Radiance bound on lamp exposure

RESULT

A mercury lamp supplies radiance L in the line used for exposure. The optics between lamp and wafer have transmission T, the projection lens has numerical aperture NA on the wafer side, and the illumination fills a centred circle of the pupil with partial coherence factor σ. The irradiance E in a clear area of the image then obeys

E ≤ π T L (σ NA)²     (1)

Equality holds if every ray of the illumination cone carries the full lamp radiance L, reduced by the transmission T. The size of the collector does not appear in (1), so a larger collector cannot lift the irradiance above this bound.

The derivation follows one ray from lamp to wafer, finds the largest radiance the ray can carry, and adds up all rays that reach a wafer point.

QUANTITIES AND CONVENTIONS

Spectral radiance. Take an area element dA and a bundle of rays that crosses it at angle θ to its normal, within the solid angle dΩ. In the wavelength interval dλ the bundle carries the power

dΦ = Lλ cos θ dA dΩ dλ     (2)

This defines the spectral radiance Lλ of the ray.

Lamp radiance. Let Λ(λ) be the largest spectral radiance found among all rays that leave the lamp unit at wavelength λ. The lamp radiance in the used line is

L = ∫ Λ(λ) dλ     (3)

with the integral taken over the wavelengths that the line filter passes. A mirror behind the arc that sends light back through it belongs to the lamp unit, so its contribution is contained in L.

Irradiance. E is the power per unit area that arrives at the wafer plane, counted before any reflection at the resist surface.

Numerical aperture. The medium above the wafer has refractive index n_w. If θ_max is the largest angle to the wafer normal that the projection lens delivers, then NA = n_w sin θ_max.

Partial coherence factor. At the mask, σ is the sine of the half-angle of the illumination cone divided by the sine of the largest half-angle that the projection lens accepts. Here 0 < σ ≤ 1.

PREMISES

P1. Light travels along rays. The optics refract, reflect and absorb; they neither emit light nor change its wavelength, and they do not scatter.

P2. At each wavelength, a ray arriving at the wafer traces back along a single path. The path ends at one ray leaving the lamp unit, or it misses the lamp and carries no light. Stray paths through multiple reflections are left out.

P3. On every path and at every wavelength of the line, the transmitted fraction of the power is at most T. This fraction includes the filter, the mirrors, the clear mask and the projection lens.

P4. The lamp unit emits into air, whose index is set to 1. The index n_w is constant over the line.

P5. The mask is clear over the area considered, so it changes no ray direction between its two sides.

P6. The projection lens obeys the Abbe sine condition and is telecentric at the mask and at the wafer. The illumination cone is therefore centred on the normal in both planes.

STEP 1: RADIANCE ALONG A STRAIGHT SEGMENT

Let a ray run through a homogeneous, transparent medium from an element dA₁ to an element dA₂ at distance r. The ray makes the angles θ₁ and θ₂ with the two normals.

Seen from dA₁, the second element fills the solid angle dΩ₁ = dA₂ cos θ₂ / r². Seen from dA₂, the first element fills dΩ₂ = dA₁ cos θ₁ / r². Multiplying each by its own projected area gives

dA₁ cos θ₁ dΩ₁ = dA₁ cos θ₁ dA₂ cos θ₂ / r² = dA₂ cos θ₂ dΩ₂     (4)

The power that passes through both elements is the same at either end. By (2) it equals the spectral radiance times the factor in (4) times dλ. Equal powers and equal factors give equal radiances, so Lλ is constant along the segment.

If the medium absorbs, the power at the far end is smaller by the transmitted fraction of the segment, and Lλ falls by that same fraction.

STEP 2: RADIANCE ACROSS A SURFACE

Let the ray pass from index n₁ to index n₂ through a surface element dA. The element is taken so small that it is flat. Snell's law reads

n₁ sin θ₁ = n₂ sin θ₂     (5)

Its differential is

n₁ cos θ₁ dθ₁ = n₂ cos θ₂ dθ₂     (6)

The refracted ray stays in the plane of incidence, so the azimuth interval dφ is the same on both sides. Multiply (5) by (6) and by dφ, and use dΩ = sin θ dθ dφ:

n₁² cos θ₁ dΩ₁ = n₂² cos θ₂ dΩ₂     (7)

Let τ be the fraction of the power that the surface transmits. Power balance on the element gives

Lλ₂ cos θ₂ dA dΩ₂ = τ Lλ₁ cos θ₁ dA dΩ₁     (8)

Dividing (8) by (7) leaves

Lλ₂ / n₂² = τ Lλ₁ / n₁²     (9)

For a mirror, the angle to the normal and the index are the same before and after reflection. Equation (9) then holds with n₁ = n₂ and with τ as the reflectance.

STEP 3: FROM LAMP TO WAFER

Steps 1 and 2 show that the quantity Lλ/n² changes along a ray through transmitted fractions alone. Apply this to each segment and each surface in turn. The fractions multiply to the transmission of the whole path, which is at most T by P3. The ray starts in air with a spectral radiance of at most Λ(λ), by the definition of Λ. At the wafer it therefore has

Lλ,w ≤ n_w² T Λ(λ)     (10)

A ray that traces back to no lamp ray has Lλ,w = 0 and obeys (10) as well. Integrating over the line and using (3) gives the bound on the radiance L_w at the wafer:

L_w ≤ n_w² T L     (11)

Optical integrators made of lens arrays or reflecting rods are covered by this step. They overlay many beams on one point, but these beams arrive from different directions. Each direction is a separate ray with its own bound (11), and the sum over directions is taken in step 5.

STEP 4: THE CONE AT THE WAFER

Let M be the size of the image divided by the size of the mask pattern. The Abbe sine condition connects the angle θ_m of a ray at the mask, in air, with its angle θ at the wafer:

sin θ_m = M n_w sin θ     (12)

The largest accepted angle at the mask therefore has the sine M NA. By the definition of σ, the edge of the illumination cone at the mask has the sine σ M NA. The clear mask leaves this cone unchanged by P5. Inserting the edge ray into (12) gives its angle θ_σ at the wafer:

n_w sin θ_σ = σ NA     (13)

All light in the clear area thus arrives within the half-angle θ_σ around the wafer normal.

STEP 5: SUM OVER THE CONE

By (2), a bundle within dΩ adds L_w cos θ dΩ to the irradiance. With dΩ = sin θ dθ dφ the sum over the cone is

E = ∫ dφ ∫ L_w cos θ sin θ dθ, with φ from 0 to 2π and θ from 0 to θ_σ     (14)

The factor cos θ sin θ is not negative in this range, so L_w may be replaced by its upper bound (11):

E ≤ 2π n_w² T L ∫ cos θ sin θ dθ     (15)

The derivative of sin²θ is 2 sin θ cos θ, so the integral from 0 to θ_σ equals ½ sin²θ_σ. This gives

E ≤ π n_w² T L sin²θ_σ     (16)

Equation (13) turns n_w² sin²θ_σ into (σ NA)², and (16) becomes the bound (1). The index n_w has cancelled: at a fixed value of σ NA, the bound is the same for a dry and for an immersed wafer.

Two inequalities entered, (11) and (15), and the second follows from the first. If L_w = n_w² T L for every ray of the cone, both become equalities and E = π T L (σ NA)². This is the case of uniform filling at full lamp radiance.

CHECK 1: A BRIGHT DISC

The integral over the cone can be replaced by an integral over an area. Place a disc of radius a and uniform radiance L_w parallel to the wafer at distance d, centred above the wafer point. A ring of radius r and width dr has the area 2πr dr. Its light leaves and arrives at the same angle θ, with cos²θ = d²/(r² + d²), and the squared distance is r² + d². The ring contributes

dE = 2π L_w d² r dr / (r² + d²)²     (17)

With u = r² + d² and du = 2r dr, the sum over all rings is

E = π L_w d² [1/d² − 1/(a² + d²)] = π L_w a²/(a² + d²)     (18)

The last fraction is the squared sine of the half-angle under which the disc is seen. This agrees with (14) for constant L_w.

CHECK 2: THE ROUTE THROUGH THE MASK PLANE

Split the transmission into T = T₁T₂, with T₁ for the path up to the light leaving the mask and T₂ for the projection lens. With uniform filling, the irradiance leaving the clear mask is π T₁ L (σ M NA)², from the same integral with the mask-side cone. The lens passes the fraction T₂ of this power and spreads it over an area that is M² times the mask area. The wafer irradiance is

E = T₂ π T₁ L (σ M NA)² / M² = π T L (σ NA)²     (19)

The magnification cancels. A reducing lens concentrates the power on a smaller area, but for the same wafer-side cone it accepts a narrower cone at the mask, and the two effects compensate.

WHAT A LARGER COLLECTOR CAN DO

A simple lamp model shows where the collector enters. Let the lamp be a flat face of area A_s that emits the radiance L in all directions of one half-space. The collector takes the cone of half-angle θ_c around the normal of the face. The integral of step 5 gives the collected power

Φ_c = π L A_s sin²θ_c     (20)

At most the fraction T of this power reaches the illuminated field of area A_f on the wafer. The irradiance averaged over the field therefore obeys a second bound:

E ≤ π T L A_s sin²θ_c / A_f     (21)

Both (1) and (21) apply, so the smaller of the two is the ceiling. The second one grows with the collector. The two are equal at the angle θ* given by

sin θ* = σ NA √(A_f/A_s)     (22)

Three cases follow.

- For θ_c < θ*, the bound (21) is the smaller one, and a larger collector raises the ceiling.
- For θ_c > θ*, the bound (1) is the smaller one, and the ceiling no longer depends on the collector.
- If the right side of (22) exceeds 1, no angle θ* exists. Even a collector that takes the whole half-space then leaves the ceiling below (1).

In the second case part of the collected light cannot be used. The power within the field is at most π T L A_f (σ NA)². Divided by TΦ_c, this gives the largest usable fraction

f = A_f (σ NA)² / (A_s sin²θ_c) = (sin θ* / sin θ_c)²     (23)

The rest must miss the field, miss the cone or be absorbed.

Demagnifying the lamp does not avoid the bound. Consider a lossless image of the lamp face in air with lateral magnification m. Its area is m²A_s, and by the sine condition its cone has sin θ′ = sin θ_c / m. The irradiance in the image is

Φ_c / (m²A_s) = π L sin²θ_c / m² = π L sin²θ′     (24)

A smaller image is brighter by exactly the factor by which sin²θ′ has grown. Once the cone is limited to σ NA, this gain ends.

Several lamps side by side add their areas in (21). They leave (1) unchanged as long as none has a spectral radiance above Λ(λ) at any wavelength of the line, because at each wavelength a wafer ray still traces back to at most one lamp.

FURTHER CONSEQUENCES

Annular filling. If the illumination fills the ring between σ₁ and σ₂ instead of a full circle, the integral in (15) starts at the angle with n_w sin θ = σ₁ NA. The bound becomes

E ≤ π T L NA² (σ₂² − σ₁²)     (25)

Exposure time. A dose D in a clear area, delivered at constant irradiance, needs the time t = D/E. With (1) this gives

t ≥ D / [π T L (σ NA)²]     (26)

At fixed T, L and NA, halving σ multiplies this shortest time by four.

NUMERICAL ILLUSTRATION

Consider a model panel exposure tool that uses the mercury h-line at 405 nm, with NA = 0.1 and σ = 0.7. The lamp radiance in the line is assumed to be L = 1 W/(mm² sr), and the transmission is assumed to be T = 0.3. The steradian counts as a pure number.

The edge of the illumination cone has σ NA = 0.070. The bound (1) gives

E ≤ π T L (σ NA)² = 462 mW/cm²

For an assumed dose of 100 mJ/cm², the shortest exposure time from (26) is 0.217 s.

To place the collector, assume a flat lamp face of A_s = 8 mm² and an illuminated field of A_f = 1000 mm². Equation (22) gives sin θ* = 0.783. Two assumed collectors lie on either side of this value:

- Collector with sin θ_c = 0.5: the bound (21) gives 188 mW/cm². This is below the radiance bound, so the collector sets the ceiling.
- Collector with sin θ_c = 0.9: the bound (21) gives 611 mW/cm². This is above the radiance bound, so the ceiling is 462 mW/cm². By (23), at most the fraction 0.756 of the light that the optics could transmit lands in the field within the allowed cone.

In this model, enlarging the collector beyond sin θ* = 0.783 leaves the ceiling at 462 mW/cm².

The rising collector bound (21) crosses the flat radiance bound (1) at sin θ_c = 0.783, and the ceiling is the lower of the two curves on either side. Both bounds are plotted against sin θ_c, with NA = 0.1, σ = 0.7, L = 1 W/(mm² sr), T = 0.3, A_s = 8 mm² and A_f = 1000 mm² held fixed.

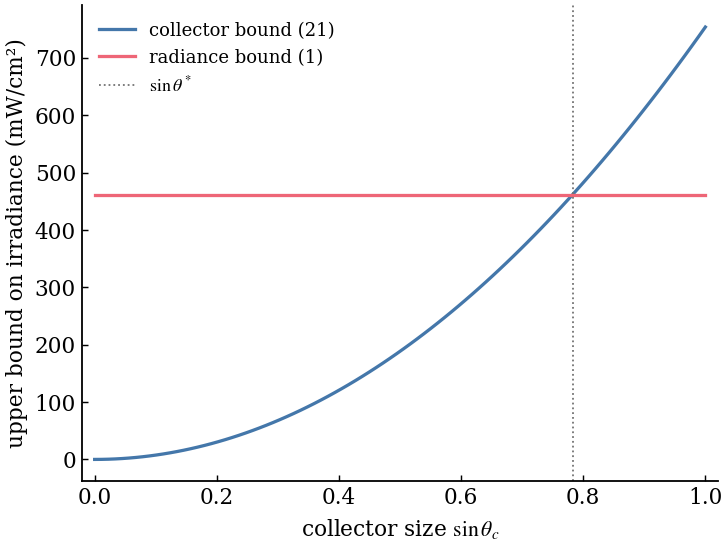

